\section*{Self-limiting transmission loss from an exit-face photodeposit}

\subsection*{1. Setting, conventions, result}

A carbon film grows on the exit face of a lens that carries light of vacuum wavelength 193~nm. The light reaches the film from inside the lens, crosses it, and drives growth at the outer surface, where film and gas meet. Each newly grown layer therefore shades the place where the next one will form.

Symbols and conventions:
\begin{itemize}
\item $h(t)$ is the film thickness, with $h(0)=0$.
\item $I_0$ is the intensity that enters the film from the lens, in power per area. It is uniform over the face and constant in time unless stated otherwise.
\item $b$ is the absorption coefficient for intensity, to base $e$, in inverse length.
\item $g$ is the growth coefficient, in thickness per incident energy per area, which is volume per energy.
\item $T$ is the transmission of the film alone: intensity at its outer surface divided by $I_0$.
\item $E=I_0t$ is the dose that has entered the film, in energy per area.
\end{itemize}

Light travels along the film normal. Reflection and scattering are neglected, so the intensity at the outer surface is
\begin{equation}
I=I_0\,T,\qquad T=e^{-bh}.
\label{eq:beer}
\end{equation}
Growth is linear in that intensity, and nothing removes the film:
\begin{equation}
\frac{dh}{dt}=g\,I .
\label{eq:growth}
\end{equation}

The result to be derived is
\begin{equation}
h(t)=\frac{1}{b}\ln\left(1+b\,g\,I_0t\right),\qquad
T(t)=\frac{1}{1+b\,g\,I_0t}.
\label{eq:result}
\end{equation}

Dimensions: $bg$ has the unit of area per energy and $I_0t$ that of energy per area, so the product $bgI_0t$ is a pure number.

\subsection*{2. Derivation A: integrate the growth law}

The method treats thickness as the unknown and solves its differential equation.

\textbf{Step A1: close the equation.} Insert \eqref{eq:beer} into \eqref{eq:growth}:
\begin{equation}
\frac{dh}{dt}=g\,I_0\,e^{-bh}.
\label{eq:ode}
\end{equation}
The right side contains $h$ and known quantities, so the equation is closed. It is smooth in $h$, so the starting value $h(0)=0$ fixes one solution.

\textbf{Step A2: separate.} Multiply by $e^{bh}$, which is never zero, and integrate from the bare face at time zero to thickness $h$ at time $t$:
\begin{equation}
\int_0^{h}e^{bh'}\,dh'=\int_0^{t}g\,I_0\,dt'.
\label{eq:separated}
\end{equation}

\textbf{Step A3: integrate.} The two integrals give
\begin{equation}
\frac{e^{bh}-1}{b}=g\,I_0t .
\label{eq:integrated}
\end{equation}

\textbf{Step A4: solve for thickness.} Rearrangement gives $e^{bh}=1+bgI_0t$. The right side is at least 1, so its logarithm exists and is not negative:
\begin{equation}
h(t)=\frac{1}{b}\ln\left(1+b\,g\,I_0t\right).
\label{eq:hA}
\end{equation}

\textbf{Step A5: find transmission.} By \eqref{eq:beer}, $T$ is the reciprocal of $e^{bh}$:
\begin{equation}
T(t)=\frac{1}{1+b\,g\,I_0t}.
\label{eq:TA}
\end{equation}

\textbf{Check by substitution.} Differentiate \eqref{eq:hA}:
\begin{equation}
\frac{dh}{dt}=\frac{g\,I_0}{1+b\,g\,I_0t}=g\,I_0\,T .
\label{eq:checkA}
\end{equation}
This is the growth law again. At $t=0$ the thickness is zero and the transmission is 1, as required.

\subsection*{3. Derivation B: stack two films}

The method treats transmission as the unknown. It cuts the film into an earlier and a later part, finds a functional equation, and solves that equation by symmetry. No differential equation is integrated.

\textbf{Step B1: dose is the variable.} Make the source $\lambda$ times as bright. Growth is linear in intensity, so a film of any given thickness then grows $\lambda$ times as fast. The film passes through the same thicknesses in a time shorter by the factor $\lambda$. Intensity and time thus enter through their product, and transmission is a function of dose:
\begin{equation}
T=\Theta(E),\qquad E=I_0t,\qquad \Theta(0)=1.
\label{eq:dose}
\end{equation}

\textbf{Step B2: cut the film.} Let a dose $E_1$ enter, followed by a dose $E_2$. The first dose leaves a film of transmission $\Theta(E_1)$. During the second dose this earlier film stays as it is and passes the fraction $\Theta(E_1)$ of the light.

The later material starts at zero thickness on top of it. It grows by the same law as a film on a bare face, but the dose that enters it is $\Theta(E_1)E_2$. Its transmission is therefore $\Theta\left(\Theta(E_1)E_2\right)$. Transmissions of stacked layers multiply, so
\begin{equation}
\Theta(E_1+E_2)=\Theta(E_1)\,\Theta\left(\Theta(E_1)\,E_2\right).
\label{eq:compose}
\end{equation}

\textbf{Step B3: use the reciprocal.} Define $U=1/\Theta$. The rate never exceeds $gI_0$, so the thickness at finite dose is finite, $\Theta$ is positive and $U$ is finite. Choose the second dose as $E_2=U(E_1)E$, with $E\ge 0$ free. The later material then receives the dose $E$, and \eqref{eq:compose} becomes
\begin{equation}
U\left(E_1+U(E_1)\,E\right)=U(E_1)\,U(E).
\label{eq:functional}
\end{equation}

\textbf{Step B4: exchange the doses.} The right side of \eqref{eq:functional} is unchanged when $E_1$ and $E$ trade places. The left side must be unchanged too:
\begin{equation}
U\left(E_1+U(E_1)\,E\right)=U\left(E+U(E)\,E_1\right).
\label{eq:swap}
\end{equation}
Light reaches the outer surface at every finite thickness, so the film keeps growing and $U$ rises strictly with dose. A strictly rising function takes each value at one argument. The two arguments in \eqref{eq:swap} are therefore equal:
\begin{equation}
E_1+U(E_1)\,E=E+U(E)\,E_1 .
\label{eq:arguments}
\end{equation}

\textbf{Step B5: separate the doses.} For positive $E_1$ and $E$, collect terms and divide by $E_1E$:
\begin{equation}
\frac{U(E_1)-1}{E_1}=\frac{U(E)-1}{E}.
\label{eq:ratio}
\end{equation}
The left side does not contain $E$ and the right side does not contain $E_1$. Both equal a constant $\kappa$, so
\begin{equation}
U(E)=1+\kappa E .
\label{eq:linear}
\end{equation}
The shape of the law is now fixed. What remains is the value of $\kappa$.

\textbf{Step B6: find the constant from a thin film.} While the dose grows from zero to $E$, the intensity at the outer surface lies between $I_0\Theta(E)$ and $I_0$. Rate times time then bounds the thickness:
\begin{equation}
g\,E\,\Theta(E)\le h\le g\,E .
\label{eq:bounds}
\end{equation}
The upper bound and \eqref{eq:beer} give $\Theta(E)\ge e^{-bgE}$. Put this into the lower bound, and use $U=e^{bh}$ with $\kappa=(U-1)/E$:
\begin{equation}
\frac{\exp\left(b\,g\,E\,e^{-bgE}\right)-1}{E}\le\kappa\le\frac{e^{bgE}-1}{E}.
\label{eq:squeeze}
\end{equation}
As $E$ tends to zero, both outer terms tend to $bg$. The constant between them does not depend on $E$, hence $\kappa=bg$.

\textbf{Step B7: collect.} With $E=I_0t$,
\begin{equation}
T=\frac{1}{U}=\frac{1}{1+b\,g\,I_0t},\qquad
h=\frac{\ln U}{b}=\frac{1}{b}\ln\left(1+b\,g\,I_0t\right).
\label{eq:TB}
\end{equation}
This is \eqref{eq:result}.

\subsection*{4. What each route assumes}

\textbf{Shared premises.}
\begin{itemize}
\item The problem is one-dimensional: uniform illumination, uniform film, light along the normal.
\item Reflection and scattering are neglected, and absorption follows \eqref{eq:beer} with constant $b$.
\item The growth rate is $g$ times the intensity at the outer surface, with constant $g$. The supply of precursor therefore sets no separate limit.
\item No film is removed, and no film grows without light.
\item The face is bare at the start.
\end{itemize}

\textbf{Route A} uses these premises as a local law. It needs a thickness that is differentiable in time and a rate that is a known function of thickness. It needs no similarity between early and late layers: if $b$ or $g$ depended on depth, \eqref{eq:ode} would change but could still be separated.

\textbf{Route B} uses the premises as statements about whole films. It needs:
\begin{itemize}
\item one growth history for each starting state and illumination, used in B1 and B2;
\item linearity of the rate in intensity, used to make dose the variable;
\item later material that grows and absorbs as the first material did, used in B2;
\item multiplication of the transmissions of stacked layers, used in \eqref{eq:compose};
\item growth that never stops, used in B4.
\end{itemize}
The values of $b$ and $g$ enter in step B6, through a film of vanishing thickness. The form $1+\kappa E$ is reached before they are needed.

\textbf{Change 1: intensity varies in time.} In route A, keep $I_0(t')$ under the integral in \eqref{eq:separated}. The result holds with $I_0t$ replaced by
\begin{equation}
E(t)=\int_0^t I_0(t')\,dt'.
\label{eq:variable}
\end{equation}
For a pulsed source that obeys the same linear law at each instant, $I_0$ in \eqref{eq:result} is thus the average intensity over the elapsed time.

\textbf{Change 2: the film material changes during growth.} Let new layers have coefficients $b(t)$ and $g(t)$, while earlier layers keep theirs. A layer $dh$ multiplies $U$ by $1+b\,dh$, and $dh=gI_0\,dt/U$. Therefore
\begin{equation}
\frac{dU}{dt}=b(t)\,g(t)\,I_0 .
\label{eq:slope}
\end{equation}
A step in the product $bg$ gives a kink in the plot of $1/T$ against time. Equation \eqref{eq:compose} fails across such a step, because the transmission of the later material is another function of dose than that of the earlier one.

\textbf{Change 3: growth of order $n$.} Let the rate be $g_nI^n$ with $n>0$. Route A separates as $e^{nbh}dh=g_nI_0^n\,dt$ and gives
\begin{equation}
T(t)=\left(1+n\,b\,g_n\,I_0^n\,t\right)^{-1/n}.
\label{eq:order}
\end{equation}
In route B the variable becomes $w=I_0^nt$, and the earlier film reduces the $w$ of the later one by the factor $\Theta^n$. The function $U=\Theta^{-n}$ then obeys \eqref{eq:functional} with $w$ in place of $E$. It is again linear, with slope $nbg_n$, and \eqref{eq:order} follows. For $n=1$ this is \eqref{eq:result}.

\subsection*{5. Consequences}

\textbf{Time scale.} Define
\begin{equation}
\tau=\frac{1}{b\,g\,I_0},\qquad T=\frac{1}{1+t/\tau}.
\label{eq:tau}
\end{equation}
At $t=\tau$ half the light is left. The transmission $2^{-m}$ is reached at $t=(2^m-1)\tau$, so the next halving takes $2^m\tau$. Each halving lasts twice as long as the one before.

\textbf{Meaning of self-limiting.} The growth rate falls as $gI_0/(1+t/\tau)$, because the film shades its own growth front. The thickness has no finite ceiling, since the logarithm grows without bound, and the transmission tends to zero. The transmission falls at the rate
\begin{equation}
\frac{dT}{dt}=-\frac{T^2}{\tau}.
\label{eq:loss}
\end{equation}

\textbf{Comparison with unshaded growth.} A film that kept the initial rate $gI_0$ would have transmission $e^{-t/\tau}$. For $t>0$, $e^{t/\tau}>1+t/\tau$, so the shaded film transmits more at every later time.

\textbf{Transmitted dose.} The dose that has left through the outer surface is
\begin{equation}
E_{\rm out}=\int_0^E\frac{dE'}{1+b\,g\,E'}=\frac{\ln(1+b\,g\,E)}{b\,g}=\frac{h}{g}.
\label{eq:out}
\end{equation}
Thickness thus counts the transmitted energy. The film has absorbed the rest, $E-h/g$.

\textbf{Sensitivity.} A small relative change in $g$, $b$ or $I_0$ changes $T$ in the ratio
\begin{equation}
\frac{d\ln T}{d\ln(b\,g\,E)}=-\frac{b\,g\,E}{1+b\,g\,E}=-(1-T).
\label{eq:sens}
\end{equation}
While the film is thin, $1-T$ is small and so is the relative change in $T$.

\textbf{What a record can tell.} A plot of $1/T$ against dose is a straight line of slope $bg$. Transmission alone yields this product. One thickness reading separates the factors, since $b=\ln(1/T)/h$.

\subsection*{6. Numbers for a model film}

Take an average intensity of 0.1~W/cm$^2$ entering the film. The film has an assumed extinction coefficient $k=$ 0.3 and an assumed growth coefficient $g=$ 10⁻¹²~cm$^3$/J. The field amplitude falls as $e^{-2\pi kz/\lambda_0}$ with depth $z$ and vacuum wavelength $\lambda_0$. Intensity goes as the amplitude squared, so
\begin{equation}
b=\frac{4\pi k}{\lambda_0}.
\label{eq:k}
\end{equation}
This gives $b=$ 0.0195~nm$^{-1}$ and $\tau=$ 593~days of illumination. The initial growth rate is 0.0864~nm per day.

\begin{center}
\begin{tabular}{cccc}
Days & $h$ (nm) & $T$, shaded & $T$, constant rate \\
\hline
100 & 7.98 & 0.856 & 0.845 \\
400 & 26.4 & 0.597 & 0.509 \\
1600 & 67.0 & 0.270 & 0.0672 \\
\end{tabular}
\end{center}

The last column is the unshaded film of section 5. All entries belong to the model and rest on the assumed $k$ and $g$.

The shaded film transmits more than the constant-rate film at every time after the start, as the plot of $T$ against illumination time shows for $\lambda_0=$ 193~nm, $I_0=$ 0.1~W/cm$^2$, $k=$ 0.3 and $g=$ 10⁻¹²~cm$^3$/J. The two curves leave $T=1$ with the same slope and then separate. At the marked time $\tau$ the shaded film still passes half the light, while the constant-rate film passes a fraction of 0.368.

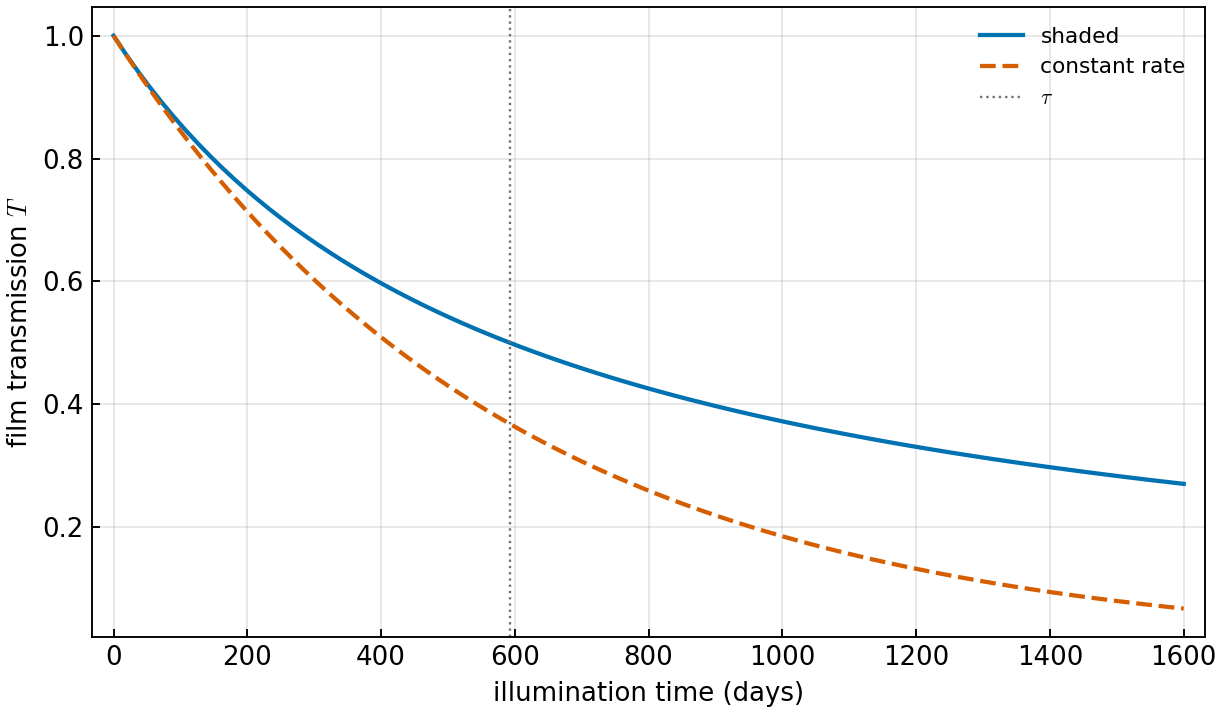

\subsection*{7. Exercises with solutions}

\textbf{Exercise 1.} When does the model film of section 6 reach a transmission of 0.9, and how much longer does it take to reach 0.8?

\textbf{Solution.} Invert \eqref{eq:tau}:
\begin{equation}
t=\tau\left(\frac{1}{T}-1\right).
\label{eq:invert}
\end{equation}
The first level is reached after 65.8~days. The second takes a further 82.3~days. The second interval is longer, although the drop in transmission is the same.

\textbf{Exercise 2.} An absorbing layer of transmission $T_0$ already covers the face when growth starts. Find the transmission of the stack.

\textbf{Solution.} The new film receives the dose $T_0E$. Its transmission is $1/(1+bgT_0E)$, and the stack has
\begin{equation}
T=\frac{T_0}{1+b\,g\,T_0E},\qquad \frac{1}{T}=\frac{1}{T_0}+b\,g\,E .
\label{eq:preload}
\end{equation}
The old layer shifts the straight line upward and leaves its slope unchanged. Its own material does not matter beyond $T_0$.

\textbf{Exercise 3.} Made-up readings of the deposit transmission on another lens are 0.95 after 50~days and 0.90 after 150~days, at the intensity of section 6. Find $bg$, the transmission at the start, and the transmission after 600~days.

\textbf{Solution.} Two points fix the line in \eqref{eq:preload}:
\begin{equation}
b\,g=\frac{1/T_b-1/T_a}{I_0\,(t_b-t_a)},\qquad
\frac{1}{T_0}=\frac{1}{T_a}-b\,g\,I_0t_a .
\label{eq:fit}
\end{equation}
The slope gives $bg=$ 6.77 × 10⁻⁸~cm$^2$/J. The intercept gives $T_0=$ 0.977, which is below 1, so within the model an absorbing layer was present at the start. Continuing the line to 600~days gives a transmission of 0.728.

\textbf{Exercise 4.} Show that \eqref{eq:order} returns the constant-rate film as $n$ tends to zero.

\textbf{Solution.} Hold $x=bg_nI_0^nt$ fixed. Then $\ln T=-\ln(1+nx)/n$, which tends to $-x$. Hence $T$ tends to $e^{-x}$: a rate of order zero does not respond to the shade.